# Graded matrix product states and the two classes of fermionic chains

**Conventions.** Sites $j=1,\dots,N$ carry fermion modes. On each site the ordered products $F_i$ of creation operators, applied to the vacuum $|0\rangle$, give an orthonormal basis; $|i|\in\{0,1\}$ is the parity of the number of operators in $F_i$. Exchanging two objects of parities $p$ and $q$ gives the sign $(-1)^{pq}$. A matrix product state with closure matrix $X$ is

$$|\psi_X\rangle=\sum_{i_1\dots i_N}\mathrm{tr}\,(XA^{i_1}\cdots A^{i_N})\,F_{i_1}(1)\cdots F_{i_N}(N)|0\rangle. \tag{1}$$

The matrices act on a complex virtual space $V$ with a parity matrix $P$, $P^2=1$. The tensor is parity-even:

$$PA^iP=(-1)^{|i|}A^i .\tag{2}$$

A matrix $M$ is called even if $PMP=M$ and odd if $PMP=-M$. Let $\mathcal A$ be the algebra generated by $1$ and all $A^i$. Two premises define an irreducible tensor:

- no subspace of $V$ other than $0$ and $V$ is invariant under all $A^i$ and $P$;
- there is a length $\ell_0$ such that for every $\ell\ge\ell_0$ the products of $\ell$ matrices $A^i$ span $\mathcal A$.

Rings have $N\ge\ell_0$ and a closure sign $s$: $s=+1$ is periodic and $s=-1$ antiperiodic.

## Problem 1. Moving a site round the ring

The translation $T_s$ leaves $|0\rangle$ unchanged and moves every creation operator one site forward, with a factor $s$ for each operator that passes from site $N$ to site $1$. Let $X$ have definite parity, and let $X$ obey $A^iX=(-1)^{\kappa|i|}XA^i$ with $\kappa\in\{0,1\}$. For which $s$ is $T_s|\psi_X\rangle=|\psi_X\rangle$?

**Solution.** The trace of an odd matrix vanishes, because $\mathrm{tr}\,M=\mathrm{tr}\,PMP$. By (2), the product $A^{i_1}\cdots A^{i_N}$ has the parity of the configuration. Hence $|\psi_X\rangle$ has a definite fermion parity $p$, equal to the parity of $X$.

Translation puts $s^{|i_N|}F_{i_N}(1)$ behind the other $N-1$ factors, whose total parity is $p-|i_N|$. Bringing it to the front costs

$$(-1)^{|i_N|(p-|i_N|)}=(-1)^{|i_N|(p+1)} .$$

Rename the configuration after translation $m_1,\dots,m_N$, with $m_1=i_N$. Its amplitude is

$$\begin{aligned}
&s^{|m_1|}(-1)^{|m_1|(p+1)}\,\mathrm{tr}(XA^{m_2}\cdots A^{m_N}A^{m_1})\\
&\quad=s^{|m_1|}(-1)^{|m_1|(p+1+\kappa)}\,\mathrm{tr}(XA^{m_1}A^{m_2}\cdots A^{m_N}),
\end{aligned}$$

where the cyclic property of the trace and the exchange rule for $X$ were used. The state is invariant if

$$s=(-1)^{p+1+\kappa}. \tag{3}$$

For $X=1$ we have $p=\kappa=0$, so the plain trace is the antiperiodic closure. For $X=P$ we have $p=0$, $\kappa=1$, so the trace with $P$ is the periodic closure.

## Problem 2. Two kinds of algebra

Show that an irreducible tensor belongs to one of two types:

- **even type:** $\mathcal A$ is the algebra of all matrices on $V$;
- **odd type:** $\mathcal A$ contains an odd matrix $Y$ with $Y^2=-1$ that commutes with all $A^i$.

**Solution.** Suppose first that no proper nonzero subspace is invariant under the $A^i$, even without the demand of invariance under $P$. Burnside's theorem for complex matrix algebras with unit then gives the even type.

Otherwise choose a nonzero invariant subspace $W\neq V$ of least dimension. By (2), $PW$ is invariant under the $A^i$ too. Both $W\cap PW$ and $W+PW$ are invariant under the $A^i$ and $P$, so the first premise gives

$$V=W\oplus PW .$$

Let $B^i$ be the restriction of $A^i$ to $W$. It has no proper nonzero invariant subspace, since $W$ has least dimension. For $w\in W$,

$$A^iPw=(-1)^{|i|}P B^iw ,$$

so the second summand carries the matrices $(-1)^{|i|}B^i$.

These two representations are inequivalent. Suppose instead that an invertible $S$ on $W$ satisfies $SB^i=(-1)^{|i|}B^iS$. Then $S^2$ commutes with all $B^i$; by Schur's lemma it is a number, and $S$ can be scaled to $S^2=1$. Consider $U=\{w+PSw: w\in W\}$. We find

$$A^i(w+PSw)=B^iw+(-1)^{|i|}PB^iSw=B^iw+PS\,B^iw ,$$
$$P(w+PSw)=Sw+PS(Sw).$$

Thus $U$ is invariant under the $A^i$ and $P$. Its dimension is half that of $V$, which contradicts the first premise.

For two inequivalent irreducible representations the density theorem states that $\mathcal A$ contains every pair of matrices, one on each summand. In particular it contains

$$Y=i\ \text{on } W,\qquad Y=-i\ \text{on } PW .$$

This $Y$ commutes with all $A^i$ and squares to $-1$. Since $P$ exchanges the summands, $PYP=-Y$. This is the odd type. By Schur's lemma the matrices that commute with all $A^i$ are the combinations of $1$ and $Y$. In the even type they are the multiples of $1$, so the types exclude each other.

## Problem 3. Ring parity separates the types

Find the fermion parity of each type for both closures, using the closure matrices admitted in Problem 1.

**Solution.** For $\kappa=0$, $X$ commutes with all $A^i$. For $\kappa=1$, $PX$ does so.

*Even type.* The choices are $X=1$ and $X=P$, up to a factor. Both states are nonzero, because products of length $N$ span all matrices, including $1$ and $P$. Both have $p=0$.

*Odd type.* For $\kappa=1$ the choices of definite parity are $P$ and $PY$. They give zero. Indeed, for any $M\in\mathcal A$,

$$\mathrm{tr}(PMY^2)=\mathrm{tr}(YPMY)=-\mathrm{tr}(PYMY)=-\mathrm{tr}(PMY^2),$$

so $\mathrm{tr}(PM)=0$. The same holds with $M$ replaced by $YM$. For $\kappa=0$ the choices are $1$ and $Y$, and both states are nonzero because $\mathcal A$ contains $1$ and $Y$. Equation (3) gives:

| type | antiperiodic, $s=-1$ | periodic, $s=+1$ |
|---|---|---|
| even | $X=1$, parity even | $X=P$, parity even |
| odd | $X=1$, parity even | $X=Y$, parity odd |

A change of closure therefore flips the ring parity in the odd type and leaves it unchanged in the even type.

## Problem 4. The odd fixed point is the Majorana chain

Take one mode $a_j$ per site and

$$A^0=1,\quad A^1=Y=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\quad P=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Find a Hamiltonian with this state as its unique ground state on a ring of $N\ge3$ sites, and check the ring parity directly.

**Solution.** The matrix $Y$ is odd, squares to $-1$ and commutes with $A^0$ and $A^1$. Products of any length $\ell\ge1$ span $\{1,Y\}$. An invariant line of $Y$ is not invariant under $P$, so the tensor is irreducible and of odd type.

Two neighbouring sites carry, with $|11\rangle=a_1^\dagger a_2^\dagger|0\rangle$,

$$1\otimes(|00\rangle-|11\rangle)+Y\otimes(|01\rangle+|10\rangle).$$

Define $x_j=a_j+a_j^\dagger$ and $z_j=a_j-a_j^\dagger$, so that $x_j^2=1$ and $z_j^2=-1$, and let

$$Q_j=x_jz_{j+1}=a_j^\dagger a_{j+1}+a_{j+1}^\dagger a_j-a_j^\dagger a_{j+1}^\dagger-a_{j+1}a_j .$$

Each $Q_j$ is Hermitian with $Q_j^2=1$. It exchanges $|00\rangle$ with $-|11\rangle$ and $|01\rangle$ with $|10\rangle$. Both two-site vectors above therefore have $Q_j=+1$. For the closing bond put $Q_N=s\,x_Nz_1$. This is the translate of $Q_{N-1}$ under $T_s$, so it also equals $+1$ in the invariant state.

For $J>0$ the state has the lowest possible energy, $-NJ$, of

$$H=-J\sum_{j=1}^{N}Q_j .$$

The operators $Q_j$ commute and pair all $2N$ Majorana operators into $N$ disjoint pairs, so the values $Q_j=+1$ fix one state.

For the parity, use $x_jz_j=2n_j-1$ with $n_j=a_j^\dagger a_j$:

$$\prod_jQ_j=s\,x_1(z_2x_2)\cdots(z_Nx_N)z_1
=s(2n_1-1)\prod_{j\ge2}(1-2n_j)=-s\,(-1)^{\sum_j n_j}.$$

With all $Q_j=1$ the fermion parity is $-s$: odd for the periodic ring, even for the antiperiodic one, as in Problem 3. A state of the opposite parity on the same ring needs an odd number of bonds with $Q_j=-1$ and costs at least $2J$.

## Problem 5. Entanglement of a block

Let $A^0=1$ and $A^1=wY$ with $w>0$. Find the entanglement spectrum, that is, the eigenvalues of the reduced density matrix, for a block of $\ell$ neighbouring sites in a ring of $N=\ell+m$ sites.

**Solution.** This tensor is of odd type, with the same $Y$. Even powers of $Y$ are $\pm1$ and odd powers are $\pm Y$, so a block of $\ell$ sites has the form $1\otimes|e_\ell\rangle+Y\otimes|o_\ell\rangle$, with $|e_\ell\rangle$ of even and $|o_\ell\rangle$ of odd fermion parity. A configuration with $k$ fermions has squared amplitude $w^{2k}$. With

$$q=\frac{1-w^2}{1+w^2},\qquad |q|<1,$$

the binomial sums over even and odd $k$ are

$$\langle e_\ell|e_\ell\rangle=\tfrac12(1+w^2)^\ell(1+q^\ell),\qquad
\langle o_\ell|o_\ell\rangle=\tfrac12(1+w^2)^\ell(1-q^\ell).$$

Since $\mathrm{tr}\,1=2$, $\mathrm{tr}\,Y=0$ and $\mathrm{tr}\,Y^2=-2$, the antiperiodic ring is

$$|\psi_1\rangle=2\left(|e_\ell\rangle|e_m\rangle-|o_\ell\rangle|o_m\rangle\right).$$

This is a Schmidt decomposition up to normalisation. The reduced density matrix has two nonzero eigenvalues $\lambda_e$ and $\lambda_o$, labelled by the parity of the block, with

$$\lambda_e+\lambda_o=1,\qquad \lambda_e-\lambda_o=\frac{q^\ell+q^m}{1+q^N}. \tag{4}$$

For the periodic ring, $|\psi_Y\rangle=-2(|e_\ell\rangle|o_m\rangle+|o_\ell\rangle|e_m\rangle)$ gives

$$\lambda_e-\lambda_o=\frac{q^\ell-q^m}{1-q^N}. \tag{5}$$

At the fixed point $w=1$ we have $q=0$, and both eigenvalues equal $1/2$ for any $\ell,m\ge1$: the block spectrum is twofold degenerate. For other $w$ the splitting tends to zero when $\ell$ and $m$ both grow. For $w=0.8$ and a block of four sites in an antiperiodic ring of eight, it is 0.00464.

Equation (4) is plotted against $w$ for antiperiodic rings cut into two equal blocks, $\ell=m$, of four different lengths. Every curve touches zero at the fixed point $w=1$, and the range of $w$ around it in which the two eigenvalues nearly coincide widens as the blocks grow.

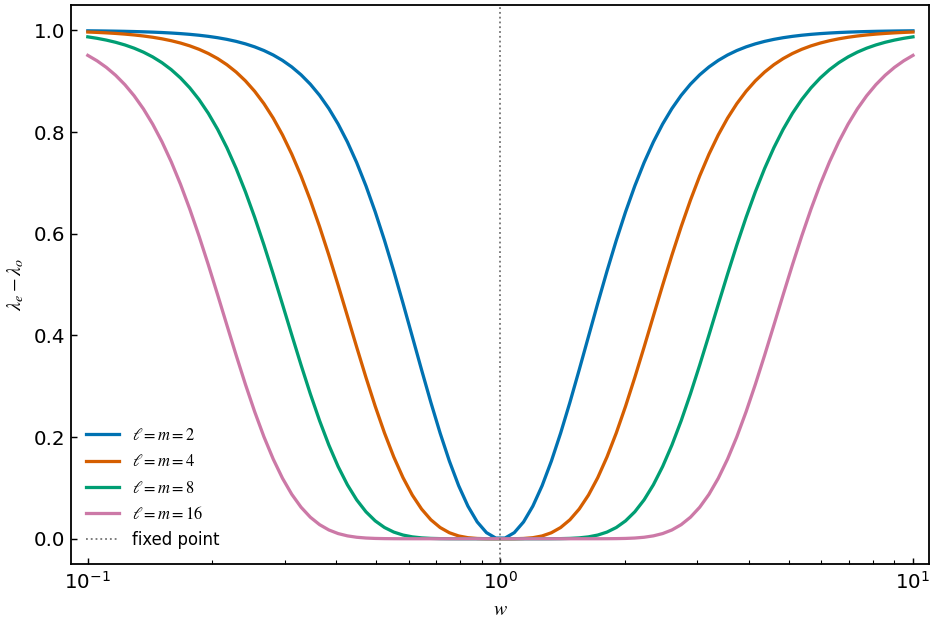

## Problem 6. Polyacetylene in the fully dimerised limit

Model the $\pi$ electrons of a dimerised polyacetylene ring by one orbital per carbon atom, two spins $\sigma=\uparrow,\downarrow$ and one electron per atom. Cell $j$ contains a left atom with operators $l_{j\sigma}$ and a right atom with operators $r_{j\sigma}$. The Hamiltonian is

$$H=-\sum_{j=1}^{N}\sum_\sigma\left(t_1\,l_{j\sigma}^\dagger r_{j\sigma}+t_2\,r_{j\sigma}^\dagger l_{j+1,\sigma}+\text{h.c.}\right),\qquad l_{N+1,\sigma}=s\,l_{1\sigma},$$

with $t_2>t_1\ge0$. The cell boundary thus cuts the stronger bond. For $t_1=0$ and $N\ge2$, write the ground state as a graded matrix product state and find its type and block entanglement.

**Solution.** At $t_1=0$ each strong bond fills its bonding orbital with both spins. The ground state is $\prod_j\omega_j|0\rangle$ with

$$\omega_j=\tfrac12(r_{j\uparrow}^\dagger+l_{j+1,\uparrow}^\dagger)(r_{j\downarrow}^\dagger+l_{j+1,\downarrow}^\dagger)=\tfrac12\sum_{\alpha=1}^4R_\alpha(j)L_\alpha(j+1).$$

Multiplying out and ordering the factors gives

| $\alpha$ | $R_\alpha$ | $L_\alpha$ | parity $\lvert\alpha\rvert$ |
|---|---|---|---|
| 1 | $r_\uparrow^\dagger r_\downarrow^\dagger$ | $1$ | 0 |
| 2 | $1$ | $l_\uparrow^\dagger l_\downarrow^\dagger$ | 0 |
| 3 | $r_\uparrow^\dagger$ | $l_\downarrow^\dagger$ | 1 |
| 4 | $-r_\downarrow^\dagger$ | $l_\uparrow^\dagger$ | 1 |

In the product $\omega_1\omega_2\cdots\omega_N$ the two factors of each cell $j\ge2$ stand side by side and form the element

$$\mathbf A_{\alpha\beta}(j)=\tfrac12L_\alpha(j)R_\beta(j).$$

The factor $L_\alpha$ of the last bond belongs to cell 1 and carries $s^{|\alpha|}$. The operators in front of it have total parity $|\alpha|$, since every other virtual index occurs twice. Moving it to the front therefore gives $(-1)^{|\alpha|}$, and the closure matrix is

$$X_{\alpha\beta}=(-s)^{|\alpha|}\delta_{\alpha\beta}.$$

This is $P$ for the periodic and $1$ for the antiperiodic ring, in agreement with Problem 1.

Up to sign, the sixteen products $L_\alpha R_\beta$ are the sixteen different basis operators $F_i$ of a cell. Each $A^i$ is thus $\pm\frac12$ times a matrix with a single unit entry, and its parity is $|\alpha|+|\beta|$ modulo 2, as (2) requires. One cell already spans all $4\times4$ matrices. The state is of even type.

The vectors $R_\alpha|0\rangle$ are orthonormal, and so are the $L_\alpha|0\rangle$. Each cut strong bond therefore has four Schmidt weights $1/4$. A block of whole cells, shorter than the ring, cuts two such bonds. It has sixteen equal eigenvalues $1/16$ and the entropy $4\ln2=2.77$, in units of $k_{\mathrm B}$. A degenerate block spectrum thus occurs in both types, while the ring parity of Problem 3 distinguishes them.

## Problem 7. Polyacetylene with both bonds active

Show that the ring parity keeps its even-type pattern for all $0\le t_1<t_2$. Evaluate the model for the assumed transfer energies $t_1=2.0$ eV and $t_2=3.0$ eV on a ring of six cells.

**Solution.** A Bloch wave with $e^{ikN}=s$ reduces $H$ to a $2\times2$ matrix with zero diagonal and an off-diagonal element of modulus $|t_1+t_2e^{ik}|$. The levels are

$$\varepsilon_\pm(k)=\pm\sqrt{t_1^2+t_2^2+2t_1t_2\cos k},\qquad |\varepsilon_\pm(k)|\ge t_2-t_1>0. \tag{6}$$

Either closure allows $N$ values of $k$, so there are $N$ negative levels for each spin. One electron per atom means $2N$ electrons, which fill exactly these levels. The ground state is unique, and its parity is even for $s=+1$ and for $s=-1$.

Now lower $t_1$ continuously to zero at fixed $t_2$. By (6) no level crosses zero on the way, and the path ends at the even-type state of Problem 6. The dimerised chain is thus joined to that state without closing the gap, and it shows the even-type parity pattern at every point of the path. The flip of the Majorana chain is absent.

For the six-cell ring the ground-state energy is

$$E_s=-2\sum_{k:\,e^{6ik}=s}\sqrt{t_1^2+t_2^2+2t_1t_2\cos k}.$$

| closure | electrons | parity | $E_s$ (eV) |
|---|---|---|---|
| periodic | 12 | even | -40.019 |
| antiperiodic | 12 | even | -40.228 |

The periodic ring contains $k=\pi$, where the bound in (6) is reached. Its gap between filled and empty levels is $2(t_2-t_1)=2$ eV. Adding or removing one electron changes the parity and costs at least $t_2-t_1=1$ eV. These energies are results of the model with its assumed parameters.

The even parity for both closures, together with the full matrix algebra at $t_1=0$, identifies the dimerised polyacetylene model as a representative of the even class. The Majorana chain, with its odd commuting matrix $Y$ and its parity flip, represents the odd class.